# Spin-projector and spin-orbital form of the s- and p-wave cusps

The repulsion of two electrons diverges as $1/r_{12}$ when their distance $r_{12}$ goes to zero. In an eigenfunction of the Hamiltonian this divergence is cancelled by the kinetic energy of a kink in the wave function, called the cusp. We derive a single operator that generates the cusp for both spin states of the pair, convert it into fixed coefficients for pairs of orbitals, and apply it to the doublet ground state of the lithium atom.

## 1. Premises and conventions

For electrons of mass $m$ in a uniform medium of permittivity $\varepsilon$, we measure lengths in $a=4\pi\varepsilon\hbar^2/(me^2)$ and energies in $\hbar^2/(ma^2)=e^2/(4\pi\varepsilon a)$. For an atom in vacuum these units are the bohr and the hartree. For a model semiconductor with one isotropic parabolic valley, $m$ is the effective mass and $\varepsilon$ the constant permittivity of the host. Spins are measured in $\hbar$, and $\alpha$ and $\beta$ denote spin up and spin down.

The derivation rests on four premises.

**P1. Hamiltonian.** The $N$ electrons are nonrelativistic and move around a fixed point charge $Z$ at the origin:

$$H=H_0+\lambda V,\qquad H_0=\sum_{\mu=1}^{N}\left(-\tfrac12\nabla_\mu^2-\frac{Z}{\rho_\mu}\right),\qquad V=\sum_{\mu<\nu}\frac1{r_{\mu\nu}}. \tag{1}$$

Here $\rho_\mu=|\mathbf r_\mu|$ and $r_{\mu\nu}=|\mathbf r_\mu-\mathbf r_\nu|$. The parameter $\lambda$ counts powers of the repulsion, and its physical value is 1.

**P2. Antisymmetry.** The wave function $\Psi$ changes sign when the positions and the spins of two electrons are exchanged together. We treat $\Psi$ as a column of $2^N$ spatial functions, one for each string of spins such as $\alpha\beta\alpha$.

**P3. Isolated meeting point.** Electrons 1 and 2 meet at a point where no other pair of particles, the nucleus included, coincides.

**P4. Local form.** Near that point,

$$\Psi=A+r_{12}B, \tag{2}$$

where $A$ and $B$ are smooth, meaning infinitely differentiable in the Cartesian coordinates of all electrons. The factor $r_{12}$ is not smooth: along a line through the meeting point it is the absolute value of the signed separation. The term $r_{12}B$ therefore carries the kink.

## 2. The two cusp conditions

Introduce the midpoint and the relative vector of the pair,

$$\mathbf R=\tfrac12(\mathbf r_1+\mathbf r_2),\qquad \mathbf r=\mathbf r_1-\mathbf r_2,\qquad r=r_{12},\qquad \hat{\mathbf r}=\mathbf r/r .$$

The chain rule gives $\nabla_1=\tfrac12\nabla_R+\nabla_r$ and $\nabla_2=\tfrac12\nabla_R-\nabla_r$. The cross terms cancel in the sum of the squares, so the kinetic energy of the pair is $-\nabla_r^2-\tfrac14\nabla_R^2$. The Hamiltonian becomes

$$H=-\nabla_r^2+\frac{\lambda}{r}+W. \tag{3}$$

The operator $W$ collects the kinetic energy of the midpoint and of the other electrons, and all remaining potentials. By P3 those potentials are smooth near the meeting point. Since $W$ contains no derivative with respect to $\mathbf r$, it satisfies $W(rB)=r\,WB$.

To apply the kinetic energy to the kink, use $\nabla_r r=\hat{\mathbf r}$ and $\nabla_r^2r=2/r$ in the product rule:

$$\nabla_r^2(rB)=\frac2r\left(B+\mathbf r\cdot\nabla_rB\right)+r\,\nabla_r^2B. \tag{4}$$

Inserting (2), (3) and (4) into $(H-E)\Psi=0$ gives

$$\frac1r\left[\lambda A-2B-2\,\mathbf r\cdot\nabla_rB\right]+C+rD=0, \tag{5}$$

with the smooth functions

$$C=(-\nabla_r^2+W-E)A+\lambda B,\qquad D=(-\nabla_r^2+W-E)B .$$

Now expand in $\mathbf r$, holding $\mathbf R$ and the other electrons fixed:

$$A=A_s+\mathbf A_p\cdot\mathbf r+O(r^2),\qquad B=B_s+\mathbf B_p\cdot\mathbf r+O(r^2).$$

For any smooth function, the subscript $s$ will denote its value at $\mathbf r=0$ and the subscript $p$ its gradient with respect to $\mathbf r$ there. The constant term is independent of direction and is an s wave of the relative motion. The linear term has angular momentum 1 and is a p wave. These labels describe the motion of one electron relative to the other, not the orbitals that they occupy.

Because $\mathbf r\cdot\nabla_rB=\mathbf B_p\cdot\mathbf r+O(r^2)$, equation (5) reads

$$\frac{\lambda A_s-2B_s}{r}+\left(\lambda\mathbf A_p-4\mathbf B_p\right)\cdot\hat{\mathbf r}+C_s+O(r)=0. \tag{6}$$

Multiplying by $r$ and letting $r\to0$ shows that the first numerator vanishes. Next take the limit of what remains along $\hat{\mathbf r}$ and along $-\hat{\mathbf r}$, and subtract the two results. The term $C_s$ drops out, so the second bracket has zero projection on every direction and vanishes too. The two cusp conditions are

$$B_s=\frac{\lambda}{2}A_s,\qquad \mathbf B_p=\frac{\lambda}{4}\mathbf A_p. \tag{7}$$

The s-wave condition removes a divergence from (6). The p-wave condition removes a finite term whose value depends on the direction of approach. Its coefficient is half as large because the term $\mathbf r\cdot\nabla_rB$ in (4) doubles the contribution of a linear function. Since $H$ contains no spin, (7) holds for each spin component separately.

## 3. One operator for both conditions

Let $p_{12}$ exchange the positions of electrons 1 and 2 and leave their spins in place. It keeps $\mathbf R$ and $r$ fixed and sends $\mathbf r$ to $-\mathbf r$. Since $p_{12}^2=1$, the operators $\tfrac12(1\pm p_{12})$ are projectors: they extract the even and the odd part of a function of $\mathbf r$. With (2) and (7), these parts are

$$\tfrac12(1+p_{12})\Psi=A_s\left(1+\tfrac{\lambda}{2}r\right)+O(r^2),$$

$$\tfrac12(1-p_{12})\Psi=\mathbf A_p\cdot\mathbf r\left(1+\tfrac{\lambda}{4}r\right)+O(r^3).$$

The even part takes the coefficient 1/2 and the odd part the coefficient 1/4. We therefore weight each projector with its coefficient and define

$$g_{12}=\frac12\cdot\frac{1+p_{12}}2+\frac14\cdot\frac{1-p_{12}}2=\frac38+\frac18\,p_{12}. \tag{8}$$

Applied to the expansion of $A$, this operator gives $g_{12}A=\tfrac12A_s+\tfrac14\mathbf A_p\cdot\mathbf r+O(r^2)$. Comparison with (7) shows that $B=\lambda g_{12}A+O(r^2)$, and hence

$$\Psi=\left(1+\lambda\,r_{12}\,g_{12}\right)A+O(r_{12}^3). \tag{9}$$

We call $r_{12}g_{12}$ the cusp generator: acting on the smooth part of the wave function, it produces the kink through second order in $r_{12}$.

The constants in (8) are unique among operators of the form $c_0+c_1p_{12}$. If both $A_s$ and $\mathbf A_p$ are nonzero, (7) demands $c_0+c_1=1/2$ and $c_0-c_1=1/4$, whose solution is $c_0=3/8$ and $c_1=1/8$. In particular, no plain number can replace $g_{12}$ for a spin component that contains both waves.

## 4. The spin-projector form

The four spin states of the pair split into one singlet, $(\alpha\beta-\beta\alpha)/\sqrt2$, and three triplet states, $\alpha\alpha$, $(\alpha\beta+\beta\alpha)/\sqrt2$ and $\beta\beta$. The square of the pair spin is

$$(\mathbf s_1+\mathbf s_2)^2=\tfrac32+2\,\mathbf s_1\cdot\mathbf s_2 .$$

Its eigenvalue is 0 for the singlet and 2 for the triplet, so $\mathbf s_1\cdot\mathbf s_2$ equals $-3/4$ and $1/4$, respectively. The projectors on the singlet and on the triplet are thus

$$P_S=\tfrac14-\mathbf s_1\cdot\mathbf s_2,\qquad P_T=\tfrac34+\mathbf s_1\cdot\mathbf s_2. \tag{10}$$

Each equals 1 on its own states and 0 on the others, and $P_S+P_T=1$.

Let $q_{12}$ exchange the two spins and leave the positions in place. The singlet changes sign under this exchange and the triplet states do not, so $q_{12}=P_T-P_S$. Premise P2 says that $p_{12}q_{12}\Psi=-\Psi$. The two exchanges commute and $q_{12}^2=1$, so multiplication by $q_{12}$ gives

$$p_{12}\Psi=-q_{12}\Psi=(P_S-P_T)\Psi .$$

Adding this to $\Psi=(P_S+P_T)\Psi$, and then subtracting it, yields

$$\tfrac12(1+p_{12})\Psi=P_S\Psi,\qquad \tfrac12(1-p_{12})\Psi=P_T\Psi. \tag{11}$$

The s-wave cusp thus belongs to the singlet part of the pair and the p-wave cusp to its triplet part. No assumption about the total spin of the $N$ electrons entered, so (11) holds for closed and open shells alike.

The same relations hold for $A$. Indeed, the operator $\tfrac12(1-p_{12}q_{12})$ leaves $\Psi$ unchanged, commutes with $r_{12}$ and preserves smoothness. Applying it to (2) shows that $A$ and $B$ can be chosen antisymmetric in the pair.

Substituting (11) into (8), and then using (10), gives

$$\tfrac12P_S+\tfrac14P_T=\left(\tfrac18+\tfrac3{16}\right)+\left(-\tfrac12+\tfrac14\right)\mathbf s_1\cdot\mathbf s_2 .$$

We have reached the first main result. **On functions that are antisymmetric in electrons 1 and 2,**

$$\boxed{\;r_{12}\,g_{12}=r_{12}\left(\frac38+\frac{p_{12}}8\right)=r_{12}\left(\frac{P_S}2+\frac{P_T}4\right)=r_{12}\left(\frac5{16}-\frac{\mathbf s_1\cdot\mathbf s_2}4\right)\;} \tag{12}$$

The condition is needed: on a triplet multiplied by an even spatial function, which violates P2, the spatial form of $g_{12}$ gives 1/2 and the spin form gives 1/4.

## 5. Adding the cusps to an orbital wave function

Let $\Phi$ be a Slater determinant, that is, an antisymmetrized product of spin orbitals, with $H_0\Phi=E_0\Phi$. Its orbitals are smooth away from the nucleus, so it has no kink where two electrons meet. Suppose that $\Phi$ is the $\lambda\to0$ limit of the state of interest, and write $\Psi=\Phi+\lambda\Psi^{(1)}+\dots$ and $E=E_0+\lambda E^{(1)}+\dots$. The terms linear in $\lambda$ give

$$(H_0-E_0)\Psi^{(1)}+(V-E^{(1)})\Phi=0. \tag{13}$$

We take P4 to hold for $\Psi^{(1)}$ as well, with smooth functions $A^{(1)}$ and $B^{(1)}$. Equation (13) then has the structure of (5), with $\Phi$ in place of $\lambda A$ inside the bracket. The steps leading to (7) give $B^{(1)}=g_{12}\Phi+O(r^2)$.

To build a function with this kink, choose a bounded correlation factor of unit initial slope,

$$f(r)=\frac{1-e^{-\gamma r}}{\gamma}=r\,\frac{\sinh\gamma r}{\gamma r}-\frac{\cosh\gamma r-1}{\gamma}, \tag{14}$$

where $\gamma>0$ is an assumed inverse range. Both fractions on the right are power series in $r^2$ and hence smooth. The first of them is $1+O(r^2)$. Now sum over all pairs, with each $g_{\mu\nu}$ in its spin form:

$$X=\sum_{\mu<\nu}f(r_{\mu\nu})\,g_{\mu\nu}\,\Phi. \tag{15}$$

This function has three properties.

1. **It has the cusps of $\Psi^{(1)}$.** Where electrons 1 and 2 meet, the terms of the other pairs are smooth by P3. By (14), the remaining term is a smooth function plus $r\,[g_{12}\Phi+O(r^2)]$. Hence $\Psi^{(1)}-X$ is a smooth function plus $O(r^3)$, and the same holds for every other pair.
2. **It is antisymmetric.** The sum of operators in (15) is unchanged by any relabelling of the electrons.
3. **It has the spin of $\Phi$.** Each product $\mathbf s_\mu\cdot\mathbf s_\nu$ is invariant under a common rotation of all spins and so commutes with the total spin $\mathbf S$. If $\Phi$ is an eigenfunction of $\mathbf S^2$ and $S_z$, then $X$ is one with the same eigenvalues.

### A test for any choice of coefficients

Replace $g_{12}\Phi$ by a trial function $Y$ that is smooth at the meeting point and obeys $H_0Y=E_0Y$. The function $g_{12}\Phi$ is itself of this kind, because $H_0$ commutes with $g_{12}$. The terms of (13) that involve the distance $r_{12}$ form the pair residual

$$\mathcal R=(H_0-E_0)\,[f(r)Y]+\frac{\Phi}{r}.$$

In the product rule, the terms without a derivative of $f$ add up to $f\,(H_0-E_0)Y=0$. What is left is

$$\mathcal R=-\left(f''+\frac{2f'}{r}\right)Y-2f'\,\frac{\partial Y}{\partial r}+\frac{\Phi}{r}, \tag{16}$$

where the derivative of $Y$ is taken at fixed $\mathbf R$ and $\hat{\mathbf r}$. From (14), $f'=e^{-\gamma r}$ and $f''=-\gamma e^{-\gamma r}$, so that $f''+2f'/r=2/r-3\gamma+O(r)$. Expanding $Y$ and $\Phi$ as in Section 2 gives

$$\mathcal R=\frac{\Phi_s-2Y_s}{r}+\left(\boldsymbol\Phi_p-4\mathbf Y_p\right)\cdot\hat{\mathbf r}+3\gamma Y_s+O(r). \tag{17}$$

A wrong s-wave coefficient appears as a $1/r$ divergence. A wrong p-wave coefficient appears as a jump when one electron passes through the other. For $Y=g_{12}\Phi$ both vanish, and $\mathcal R$ tends to $\tfrac32\gamma\Phi_s$ from every direction.

## 6. The spin-orbital form

Take orthonormal spatial orbitals $\varphi_i$, the same set for both spins. With $\sigma$ and $\tau$ each standing for $\alpha$ or $\beta$, define the pair determinant

$$|i\sigma,j\tau\rangle=\frac{1}{\sqrt2}\Big[\varphi_i(\mathbf r_1)\varphi_j(\mathbf r_2)\,\sigma(1)\tau(2)-\varphi_j(\mathbf r_1)\varphi_i(\mathbf r_2)\,\tau(1)\sigma(2)\Big].$$

By the Laplace expansion, $\Phi$ is a sum of such pair determinants, each multiplied by a determinant of the other $N-2$ electrons. The operator $g_{12}$ acts on the first factor, and the other terms of (15) follow by relabelling. The action of $g_{12}$ on pair determinants therefore fixes $X$.

Exchanging $\mathbf r_1$ and $\mathbf r_2$ in the definition exchanges the orbital labels and leaves the spin labels in place: $p_{12}|i\sigma,j\tau\rangle=|j\sigma,i\tau\rangle$. Equation (8) then gives

$$g_{12}|i\sigma,j\tau\rangle=\tfrac38\,|i\sigma,j\tau\rangle+\tfrac18\,|j\sigma,i\tau\rangle. \tag{18}$$

The amplitudes $t$ are the coefficients of this result in the orthonormal basis of pair determinants.

**Opposite spins.** Write $g_{12}|i\alpha,j\beta\rangle=\sum_{k,l}t^{k\alpha,l\beta}_{i\alpha,j\beta}\,|k\alpha,l\beta\rangle$, with $k$ and $l$ running independently. Reading off the coefficients in (18) gives

$$\boxed{\;t^{k\alpha,l\beta}_{i\alpha,j\beta}=\tfrac38\,\delta_{ik}\delta_{jl}+\tfrac18\,\delta_{il}\delta_{jk}\;} \tag{19}$$

**Equal spins.** Here $|j\sigma,i\sigma\rangle=-|i\sigma,j\sigma\rangle$, so (18) multiplies the determinant by $3/8-1/8=1/4$. With the sum restricted to $k<l$, so that each determinant is counted once,

$$\boxed{\;t^{k\sigma,l\sigma}_{i\sigma,j\sigma}=\tfrac14\left(\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}\right)\;} \tag{20}$$

For two electrons in one orbital, $i=j$, the two terms of (19) add to 1/2, the singlet value. For $i\ne j$, the operator couples $|i\alpha,j\beta\rangle$ and $|j\alpha,i\beta\rangle$ through the matrix

$$\begin{pmatrix}3/8&1/8\\ 1/8&3/8\end{pmatrix}.$$

The sum of the two determinants is spatially even, hence a singlet, and has the eigenvalue 1/2. Their difference is a triplet with the eigenvalue 1/4. A single opposite-spin determinant of two different orbitals is thus half singlet and half triplet, and the off-diagonal amplitude 1/8 gives each half its own cusp.

The spin form of (12) leads to the same amplitudes. In terms of raising and lowering operators, $\mathbf s_1\cdot\mathbf s_2=s_{1z}s_{2z}+\tfrac12(s_{1+}s_{2-}+s_{1-}s_{2+})$, so

$$\mathbf s_1\cdot\mathbf s_2\,|i\alpha,j\beta\rangle=-\tfrac14|i\alpha,j\beta\rangle+\tfrac12|i\beta,j\alpha\rangle .$$

The diagonal amplitude is $5/16+1/16=3/8$. The other term is $-\tfrac18|i\beta,j\alpha\rangle=+\tfrac18|j\alpha,i\beta\rangle$, as in (18). On a pair determinant, exchanging the orbitals is equivalent to exchanging the two spins with a change of sign, by the relation $p_{12}=-q_{12}$ that Section 4 derives for antisymmetric functions.

## 7. The lithium doublet

We represent the ground state of lithium by the configuration $1s^22s$ with $S_z=1/2$. The orbitals are the hydrogen-like eigenfunctions of the one-electron operator in $H_0$,

$$u(\rho)=\sqrt{\frac{Z^3}{\pi}}\,e^{-Z\rho},\qquad v(\rho)=\sqrt{\frac{Z^3}{32\pi}}\,(2-Z\rho)\,e^{-Z\rho/2},$$

with energies $-Z^2/2$ and $-Z^2/8$. The $1s^22p$ states have the same $E_0=-9Z^2/8$ but opposite parity. Since $V$ conserves parity and spin, the normalized determinant of $u\alpha$, $u\beta$ and $v\alpha$ is a valid starting function for (13).

Write $u_\mu=u(\rho_\mu)$ and $v_\mu=v(\rho_\mu)$. Expansion along electron 3 gives

$$\Phi=\frac1{\sqrt3}\Big[\,|u\alpha,u\beta\rangle\,v_3\alpha(3)-|u\alpha,v\alpha\rangle\,u_3\beta(3)-|v\alpha,u\beta\rangle\,u_3\alpha(3)\Big].$$

The three pairs cover the three cases of Section 6:

$$g_{12}|u\alpha,u\beta\rangle=\tfrac12|u\alpha,u\beta\rangle,\qquad g_{12}|u\alpha,v\alpha\rangle=\tfrac14|u\alpha,v\alpha\rangle,$$

$$g_{12}|v\alpha,u\beta\rangle=\tfrac38|v\alpha,u\beta\rangle+\tfrac18|u\alpha,v\beta\rangle. \tag{21}$$

The last term contains $v\beta$, which is empty in $\Phi$. In an open shell, the indices $k$ and $l$ in (19) must therefore run over every spatial orbital that is occupied with either spin.

### Three rules compared

To see what each amplitude does, we compare three rules.

- The **full rule** uses (21) as it stands.
- The **truncated rule** drops the term that contains the empty spin orbital $v\beta$.
- The **diagonal rule** multiplies every opposite-spin pair by 1/2 and every equal-spin pair by 1/4, with no exchange term.

Define the orbital products

$$K=\frac{u_1u_2v_3}{\sqrt6},\qquad L=\frac{v_1u_2u_3}{\sqrt6},\qquad \tilde L=\frac{u_1v_2u_3}{\sqrt6}.$$

The nonzero spin components of $\Phi$ are

$$\Phi_{\alpha\beta\alpha}=K-L,\qquad \Phi_{\beta\alpha\alpha}=\tilde L-K,\qquad \Phi_{\alpha\alpha\beta}=L-\tilde L. \tag{22}$$

We follow the component $\psi=\Phi_{\alpha\beta\alpha}$, in which electrons 1 and 2 have opposite spins. The corresponding component of $Y$ under the three rules is

$$Y_{\rm full}=\tfrac12K-\tfrac38L-\tfrac18\tilde L,\qquad Y_{\rm trunc}=\tfrac12K-\tfrac38L,\qquad Y_{\rm diag}=\tfrac12K-\tfrac12L. \tag{23}$$

Each of the three products is an eigenfunction of $H_0$ with energy $E_0$, so (16) and (17) apply to all three rules.

The product $K$ is even under $p_{12}$, so $\mathbf K_p=0$. Since $\tilde L=p_{12}L$, we have $\tilde L_s=L_s$ and $\tilde{\mathbf L}_p=-\mathbf L_p$. It follows that $\psi_s=K_s-L_s$ and $\boldsymbol\psi_p=-\mathbf L_p$. For the truncated rule, for example, the coefficients in (17) are $(K_s-L_s)-(K_s-\tfrac34L_s)=-\tfrac14L_s$ and $-\mathbf L_p+\tfrac32\mathbf L_p=\tfrac12\mathbf L_p$. The same substitution for the other two rules completes the table.

| Rule | Divergent term, $\psi_s-2Y_s$ | Directional term, $\boldsymbol\psi_p-4\mathbf Y_p$ |
|---|---|---|
| Full | $0$ | $0$ |
| Truncated | $-L_s/4$ | $\mathbf L_p/2$ |
| Diagonal | $0$ | $\mathbf L_p$ |

The truncated rule violates both cusp conditions wherever $L_s$ and $\mathbf L_p$ are nonzero. The diagonal rule meets the s-wave condition, but it gives the triplet half of the $1s$–$2s$ opposite-spin pair the coefficient 1/2 in place of 1/4.

### Spin purity

The raising operator of the total spin turns each of the three spin strings in (22) into $\alpha\alpha\alpha$. A three-electron function with $S_z=1/2$ is therefore a pure doublet when its three components add to zero, and contains a quartet ($S=3/2$) part otherwise. The components (22) add to zero. By property 3 of Section 5, so do those of $X$ under the full rule.

Under the diagonal rule, each component of $\Phi$ is multiplied by $\tfrac12(f_{12}+f_{13}+f_{23})$ minus one quarter of the factor $f_{\mu\nu}=f(r_{\mu\nu})$ of its equal-spin pair. The common part cancels in the sum of the components, leaving

$$Q=-\tfrac14\left(f_{13}\,\Phi_{\alpha\beta\alpha}+f_{23}\,\Phi_{\beta\alpha\alpha}+f_{12}\,\Phi_{\alpha\alpha\beta}\right). \tag{24}$$

A nonzero value of $Q$ shows that the diagonal rule mixes a quartet into the doublet.

## 8. Numerical illustration

Take $Z$ = 3 and an assumed inverse range $\gamma$ = 1 bohr$^{-1}$. The results belong to this first-order model of lithium, with hydrogen-like orbitals and the assumed $\gamma$.

Place electrons 1 and 2 on the $z$ axis at $z_0+\xi/2$ and $z_0-\xi/2$, with $z_0$ = 1 bohr. Place electron 3 on the $x$ axis at $d$ = 0.3 bohr from the nucleus. The signed separation $\xi$ carries electron 1 through electron 2, with $r=|\xi|$ and $\partial/\partial r=\operatorname{sgn}(\xi)\,d/d\xi$.

At the meeting point,

$$K_s=\frac{u(z_0)^2v(d)}{\sqrt6},\qquad L_s=\frac{v(z_0)u(z_0)u(d)}{\sqrt6}.$$

The gradient $\mathbf L_p$ points along the $z$ axis. Differentiating $L$ with respect to $\xi$ and using $u'=-Zu$ gives its component

$$L_p=\frac{u(z_0)\,u(d)}{2\sqrt6}\,\big[v'(z_0)+Zv(z_0)\big].$$

In atomic units, $K_s$ = 0.00316, $L_s$ = −0.00821 and $L_p$ = −0.0185, so that $\psi_s$ = 0.0114.

We evaluate the residual (16) for the $\alpha\beta\alpha$ component with the three functions (23), without expanding in $r$. The table lists $\mathcal R/\psi_s$ in hartree.

| $\xi$ (bohr) | Full | Truncated | Diagonal |
|---|---|---|---|
| −0.1 | 1.046 | 3.385 | 2.485 |
| −0.01 | 1.450 | 20.042 | 3.054 |
| −0.001 | 1.495 | 182.551 | 3.118 |
| +0.001 | 1.499 | 180.932 | -0.124 |
| +0.01 | 1.490 | 18.478 | -0.114 |
| +0.1 | 1.423 | 2.323 | -0.017 |

**Truncated rule.** The s-wave coefficient at this point is $Y_s/\psi_s$ = 0.410 in place of 1/2. The scaled residual diverges as $1/r$, with the coefficient $-L_s/(4\psi_s)$ = 0.181 hartree bohr.

**Diagonal rule.** The residual stays finite but jumps. By (17), the limits of $\mathcal R/\psi_s$ are $\tfrac32\gamma\mp L_p/\psi_s$, which is 3.125 hartree from negative $\xi$ and -0.125 hartree from positive $\xi$. At $\xi$ = 0.1 bohr, equation (24) gives $Q/\psi_s$ = −0.0535 in atomic units, so this rule also produces a quartet part.

**Full rule.** The scaled residual tends to $\tfrac32\gamma$ = 1.500 hartree from both sides, and the two entries nearest the meeting point lie within one percent of that limit. The amplitudes 3/8 and 1/8 remove both the divergence and the jump, and the corrected function $\Phi+\lambda X$ remains a pure doublet.

The plot below follows $\mathcal R/\psi_s$ under the three rules as electron 1 passes through electron 2, with $Z$ = 3, $\gamma$ = 1 bohr$^{-1}$, $z_0$ = 1 bohr and $d$ = 0.3 bohr held fixed. At $\xi=0$ the residual of the truncated rule diverges (its curve is cut off at 8 hartree), and that of the diagonal rule jumps from 3.125 to -0.125 hartree. Only the full rule gives a continuous curve, which passes through $\tfrac32\gamma$.

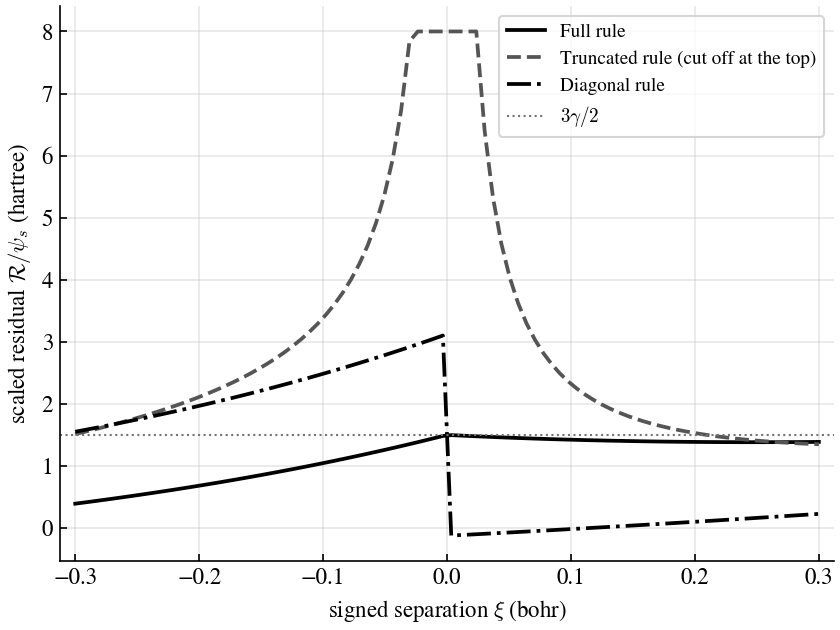

